Apparent order and curvature of the silicon pressure in a chlorine-bearing gas

PROBLEM

Solid silicon is held at T = 1200 K and at the fixed activity a = 1 in equilibrium with an ideal gas. In the model considered here the gas consists of H₂, HCl, Cl₂ and two silicon-bearing species, SiCl₂ (label 1) and SiCl₄ (label 2). The standard state of each gas is the pure ideal gas at p° = 100 kPa, and that of silicon is the pure solid. The following standard Gibbs energies at T, per mole of reaction as written, are assumed round parameters, and every number calculated from them is a result of the model.

(R1)  Si(s) + Cl₂(g) ⇌ SiCl₂(g),  ΔG₁° = −210 kJ/mol
(R2)  Si(s) + 2 Cl₂(g) ⇌ SiCl₄(g),  ΔG₂° = −500 kJ/mol
(R3)  H₂(g) + Cl₂(g) ⇌ 2 HCl(g),  ΔG₃° = −200 kJ/mol

The partial pressure of Cl₂ is written p. It is set through the equilibrium partial pressures of H₂ and HCl, which in the state called A are p(H₂) = 100 kPa and p(HCl) = 2 kPa. When p(HCl) is changed, T, a and p(H₂) keep their values and the total gas pressure adjusts. The gas constant is R = 8.314 J/(mol K).

The total silicon pressure P is the sum of the partial pressures of the silicon-bearing species. Each of them holds one silicon atom, so P/(RT) is the amount of silicon per unit volume of gas. The apparent order m and the curvature V are defined at fixed T and a by

m = d ln P/d ln p,  V = d² ln P/d(ln p)².

The logarithm of a pressure means the logarithm of its ratio to p°, and the word curvature means this second derivative.

(a) Show that each silicon-bearing species has a pressure of the form pᵢ = kᵢ p^(nᵢ). Calculate p, p₁, p₂ and P in state A.

(b) For any finite set of such species, prove that m is the mean and V the variance of the orders nᵢ, weighted by the fractions xᵢ = pᵢ/P. State what follows for the shape of the graph of ln P against ln p.

(c) Evaluate m and V in state A. Find the chlorine pressure at which V is greatest, and the range of p(HCl) in which the fraction of SiCl₄ rises from 1/10 to 9/10.

(d) The HCl pressure of state A is doubled, or halved. Estimate the new P from m alone and then from m and V. Derive bounds on the new P and compare with the value calculated from the two species.

(e) Find the slope and curvature of ln P against ln p(HCl) in state A. Find the ratio of chlorine to silicon atoms in the silicon-bearing vapour, and the same ratio for the increment of vapour that a small rise of p adds. If the gas of state A was formed from a feed of H₂ and HCl, how many silicon atoms were removed from the solid per molecule of HCl fed?

(f) A second ideal gas is in equilibrium with silicon at another fixed temperature, with a and p(H₂) again fixed. Its silicon-bearing species are chlorides with one silicon atom each, but their identities are unknown. At one point its graph of ln P against ln p(HCl) gives the hypothetical readings 3.4 for the slope and 0.72 for the curvature. Can the vapour consist of SiCl₂ and SiCl₄ alone? If not, identify the one further species that accounts for the readings and find the three fractions.

SOLUTION

(a) Partial pressures

Write the formation of species i from one silicon atom and nᵢ molecules of Cl₂. The species then contains 2nᵢ chlorine atoms, so n₁ = 1 for SiCl₂ and n₂ = 2 for SiCl₄. The chemical potentials of the solid, of chlorine and of species i are

μ(Si) = μ°(Si) + RT ln a,
μ(Cl₂) = μ°(Cl₂) + RT ln(p/p°),
μᵢ = μᵢ° + RT ln(pᵢ/p°).

Equilibrium requires μᵢ = μ(Si) + nᵢ μ(Cl₂). With ΔGᵢ° = μᵢ° − μ°(Si) − nᵢ μ°(Cl₂) this condition reads

ΔGᵢ° + RT [ln(pᵢ/p°) − ln a − nᵢ ln(p/p°)] = 0.

Define the dimensionless constant Kᵢ = exp(−ΔGᵢ°/RT) and solve for pᵢ:

pᵢ = kᵢ p^(nᵢ),  kᵢ = a Kᵢ (p°)^(1 − nᵢ).  (1)

At fixed T and a, each kᵢ is positive and independent of p. The coefficient k₁ is a pure number, and k₂ has the unit of a reciprocal pressure. The same equilibrium condition applied to (R3) gives K₃ = p(HCl)²/[p(H₂) p], in which p° cancels, so that

p = p(HCl)²/[K₃ p(H₂)].  (2)

With RT = 9.977 kJ/mol the constants are

ln K₁ = 21.048,  K₁ = 1.383 × 10⁹,
ln K₂ = 50.113,  K₂ = 5.808 × 10²¹,
ln K₃ = 20.045,  K₃ = 5.077 × 10⁸.

Hence k₁ = aK₁ = 1.383 × 10⁹ and k₂ = aK₂/p° = 5.808 × 10¹⁶ Pa⁻¹. Equation (2) gives for state A

p = (2 kPa)²/(5.077 × 10⁸ × 100 kPa) = 7.879 × 10⁻⁸ Pa,

and equation (1) gives

p₁ = k₁p = 109.0 Pa,
p₂ = k₂p² = 360.5 Pa,
P = p₁ + p₂ = 469.5 Pa.

(b) The slope as a mean and the curvature as a variance

Put s = ln(p/p°). Equation (1) becomes pᵢ = a Kᵢ p° exp(nᵢs), and at fixed T and a

dpᵢ/ds = nᵢ pᵢ.  (3)

The fractions xᵢ = pᵢ/P are positive and add up to 1. They are fractions among the silicon-bearing species, so H₂, HCl and Cl₂ do not enter their denominator. For any quantity f with the value fᵢ for species i, define the mean ⟨f⟩ = Σ xᵢ fᵢ.

Summing equation (3) over the species gives dP/ds = Σ nᵢ pᵢ = P⟨n⟩. Division by P yields the first result:

m = d ln P/d ln p = ⟨n⟩.  (4)

The orders nᵢ are constants, so any change of m comes from a change of the weights. By the quotient rule and equations (3) and (4),

dxᵢ/ds = (1/P) dpᵢ/ds − (pᵢ/P²) dP/ds = (nᵢ − m) xᵢ.  (5)

A rise of p therefore increases the fraction of each species whose order is above the mean and decreases the fraction of each species whose order is below it. Differentiate m = Σ nᵢ xᵢ and insert equation (5):

dm/ds = Σ nᵢ (nᵢ − m) xᵢ = ⟨n²⟩ − m⟨n⟩.

Since m = ⟨n⟩, this is the second result:

V = d² ln P/d(ln p)² = ⟨n²⟩ − ⟨n⟩² = Σ xᵢ (nᵢ − m)² ≥ 0.  (6)

The last form follows by expanding the square: Σ xᵢ (nᵢ − m)² = ⟨n²⟩ − 2⟨n⟩m + m² = ⟨n²⟩ − m². It is a sum of terms none of which is negative. Because every xᵢ is positive, V vanishes when all the orders are equal and is positive otherwise.

The graph of ln P against ln p is thus convex. It is a straight line if the species share one order, and its slope rises steadily with p if at least two orders differ. As a weighted mean, the slope stays between the smallest and the largest nᵢ. Furthermore, every kᵢ in equation (1) contains the same factor a, because every species holds one silicon atom. This factor cancels from xᵢ, so at given T and p the pressure P is proportional to a, while m and V do not depend on the value at which a is held.

The premises used are equilibrium, an ideal gas, constant temperature, constant activity of the solid, and a finite set of species with one atom of the solid element each. Equations (4) and (6) hold under these premises for a metal as they do for silicon.

(c) Two species

The ratio of the two partial pressures is proportional to p:

u = p₂/p₁ = p/p*,  where p* = k₁/k₂ = p° K₁/K₂.

In terms of u the fractions are x₁ = 1/(1 + u) and x₂ = u/(1 + u). With n₁ = 1 and n₂ = 2 the two moments are ⟨n⟩ = x₁ + 2x₂ = 1 + x₂ and ⟨n²⟩ = x₁ + 4x₂ = 1 + 3x₂. Equations (4) and (6) become

m = 1 + x₂ = (1 + 2u)/(1 + u),  (7)

V = 1 + 3x₂ − (1 + x₂)² = x₁x₂ = u/(1 + u)².  (8)

In state A,

u = (360.5 Pa)/(109.0 Pa) = 3.308,
x₁ = 0.2321,  x₂ = 0.7679,
m = 1.768,  V = 0.1782.

Both m and V are pure numbers. To locate the greatest curvature, rewrite equation (8) as

1/4 − V = (1 − u)²/[4(1 + u)²] ≥ 0.  (9)

The maximum is V = 1/4, reached at u = 1, where the two species have equal pressures and m = 3/2. At this crossover

p = p* = 2.38 × 10⁻⁸ Pa,
P = 2k₁p* = 65.9 Pa,
p(HCl) = √[K₃ p(H₂) p*] = 1.10 kPa.

Equation (7) gives m → 1 as u → 0 and m → 2 as u → ∞. The graph therefore bends from the line of SiCl₂, with slope 1, to the line of SiCl₄, with slope 2. The area under V plotted against s equals the whole change of slope, which is 1.

The fraction x₂ equals 1/10 at u = 1/9 and 9/10 at u = 9, so the transition spans a factor of 81 in p. By equation (2), p(HCl) is proportional to √u. The required range runs from one third of the crossover value to three times that value, that is, from 0.367 kPa to 3.30 kPa. State A lies inside this range, on the SiCl₄ side of the crossover.

The HCl pressure is varied along the logarithmic axis of the figure, which shows the two fractions and the curvature V at fixed T = 1200 K, a = 1 and p(H₂) = 100 kPa. As SiCl₄ replaces SiCl₂, the curve x₂ = m − 1 traces the rise of the apparent order from 1 to 2. The curvature is small wherever one species dominates and peaks at 1/4 where the fractions cross, at p(HCl) = 1.10 kPa; in state A it has fallen to 0.178.

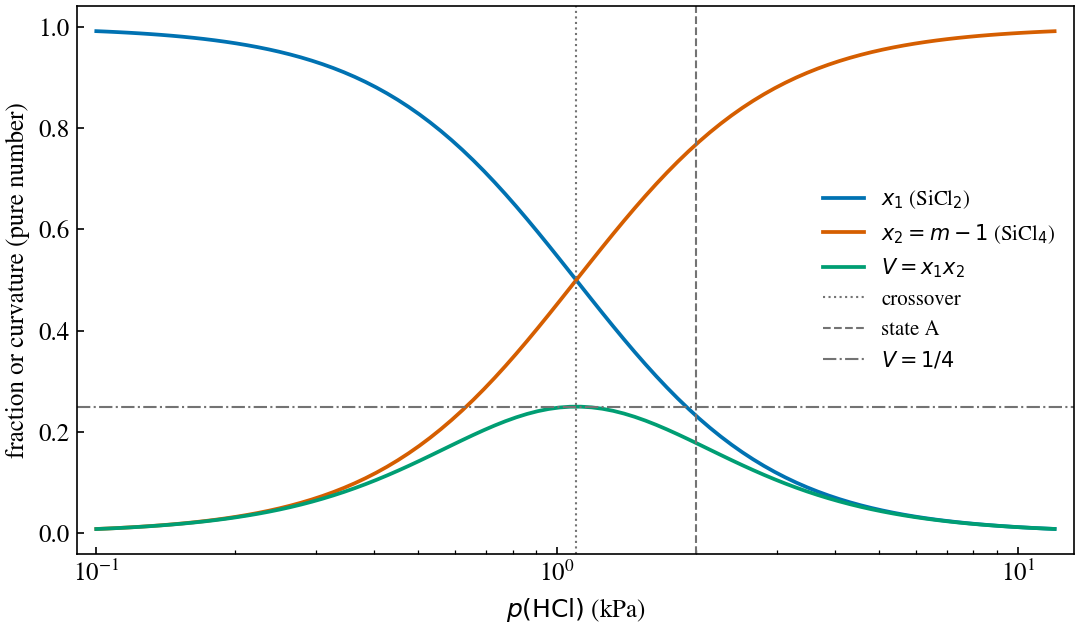

(d) Extrapolation from state A

Let the subscript 0 mark values in state A, and let h = ln(p/p₀). Define g(t) = ln P at s = s₀ + th, for 0 ≤ t ≤ 1. Equations (4) and (6) give g′(0) = m₀h and g″(t) = h² V(s₀ + th). Integration by parts gives

∫₀¹ (1 − t) g″(t) dt = −g′(0) + g(1) − g(0),

and therefore, for either sign of h,

ln(P/P₀) = m₀h + h² ∫₀¹ (1 − t) V(s₀ + th) dt.  (10)

Dropping the integral gives the estimate from the slope alone, which is a power law. Replacing V in the integral by V₀, with ∫₀¹ (1 − t) dt = 1/2, gives the estimate from slope and curvature:

P(lin) = P₀ exp(m₀h),
P(quad) = P₀ exp(m₀h + V₀h²/2).  (11)

Equations (8) and (9) show that 0 < V ≤ 1/4 along the whole path. For h ≠ 0 the last term of equation (10) is thus positive and at most h²/8, so

P(lin) < P ≤ P(lin) exp(h²/8).  (12)

The power law underestimates the silicon pressure whether p is raised or lowered. For comparison, equation (1) gives the pressure of the two species directly, with x₁ and x₂ taken in state A:

P = P₀ [x₁ exp(h) + x₂ exp(2h)].  (13)

By equation (2), doubling p(HCl) multiplies p by 4 and halving it divides p by 4. Hence h = ±ln 4 = ±1.386. The factors needed in equations (11) and (12) are

exp(m₀|h|) = 11.60,
exp(V₀h²/2) = 1.187,
exp(h²/8) = 1.272.

For the doubled pressure, p(HCl) = 4.0 kPa:

P(lin) = 469.5 Pa × 11.60 = 5.45 kPa,
P(quad) = 6.46 kPa,
upper bound = 6.92 kPa,
P = P₀(4x₁ + 16x₂) = 6.20 kPa.

For the halved pressure, p(HCl) = 1.0 kPa:

P(lin) = (469.5 Pa)/11.60 = 40.5 Pa,
P(quad) = 48.0 Pa,
upper bound = 51.5 Pa,
P = P₀(x₁/4 + x₂/16) = 49.8 Pa.

Both values of P lie within the bounds (12). The power law is too low by 12 % of P on doubling and by 19 % on halving. The estimate that includes the variance is too high by 4.2 % on doubling and too low by 3.5 % on halving.

The signs of these last two errors follow from equation (10). Equation (8) gives dV/du = (1 − u)/(1 + u)³, so V rises for u < 1 and falls for u > 1, and it takes the same value at u and at 1/u. On doubling, u increases from u₀ > 1, so V falls below V₀ and P < P(quad). On halving, u decreases to u₀/4 = 0.827, which is still above 1/u₀ = 0.302. On that path V exceeds V₀, and P > P(quad).

(e) Order in HCl and the chlorine balance

Put r = ln[p(HCl)/p°]. At fixed T and p(H₂), equation (2) reads s = 2r + constant, so d/dr = 2 d/ds. Consequently

d ln P/dr = 2 × m,  d² ln P/dr² = 4 × V.  (14)

In state A the slope is 3.536 and the curvature is 0.713. Since species i holds 2nᵢ chlorine atoms, this slope and this curvature are the mean and the variance of the number of chlorine atoms per silicon-bearing molecule.

Amounts in a common volume of ideal gas are proportional to partial pressures. The chlorine bound to silicon is therefore measured, as atoms, by the pressure

C = Σ 2nᵢ pᵢ = 2mP = 1.660 kPa.

The ratio of chlorine to silicon atoms in the silicon-bearing vapour is C/P = 2 × m = 3.536, equal to the slope against ln p(HCl). For the increment, use dm/ds = V and dP/ds = mP to obtain dC/ds = 2(V + m²)P. Division by dP/ds gives

dC/dP = 2(m + V/m) = 3.737.  (15)

The added vapour is richer in chlorine than the vapour already present, by 2(V/m) = 0.202 chlorine atoms per silicon atom.

In a feed of H₂ and HCl, each HCl molecule brings one chlorine atom and no silicon. In the model all the chlorine stays in the gas, as HCl, Cl₂ and silicon chlorides, and all the silicon in the gas comes from the solid. The number of silicon atoms removed per HCl molecule fed is therefore

Y = P/[p(HCl) + 2p + 2mP] = (0.4695 kPa)/(3.660 kPa) = 0.128.

(f) Testing a vapour for a third species

By equation (14), the readings for the second gas correspond to

m = 3.4/2 = 1.70,  V = 0.72/4 = 0.180.

The product (n − 1)(n − 2) is zero for both SiCl₂ and SiCl₄, so its mean receives contributions from other species alone. For any set of species, equations (4) and (6) express this mean through m and V:

⟨(n − 1)(n − 2)⟩ = ⟨n²⟩ − 3⟨n⟩ + 2 = V − (m − 1)(2 − m).  (16)

A vapour of SiCl₂ and SiCl₄ alone must thus have V = (m − 1)(2 − m), whatever the values of k₁ and k₂. The given slope would require V = 0.210, whereas the given curvature yields V = 0.180. The mean in equation (16) is −0.0300, so the vapour cannot consist of these two species alone.

A negative mean requires a species with (n − 1)(n − 2) < 0, that is, with 1 < n < 2. Such a molecule holds more than two and fewer than four chlorine atoms. It is SiCl₃, with n = 3/2 and (n − 1)(n − 2) = −1/4. With this as the one further species, equation (16) gives

x(SiCl₃) = 4[(m − 1)(2 − m) − V] = 0.12.

Equation (4) and the sum of the fractions give m = 1 + x(SiCl₃)/2 + x(SiCl₄). Hence

x(SiCl₄) = m − 1 − x(SiCl₃)/2 = 0.64,
x(SiCl₂) = 1 − x(SiCl₃) − x(SiCl₄) = 0.24.

All three fractions are positive. They give ⟨n²⟩ = x(SiCl₂) + (9/4) x(SiCl₃) + 4 x(SiCl₄) = 3.07 and ⟨n⟩² = 2.89, whose difference is V = 0.180, as the curvature reading requires.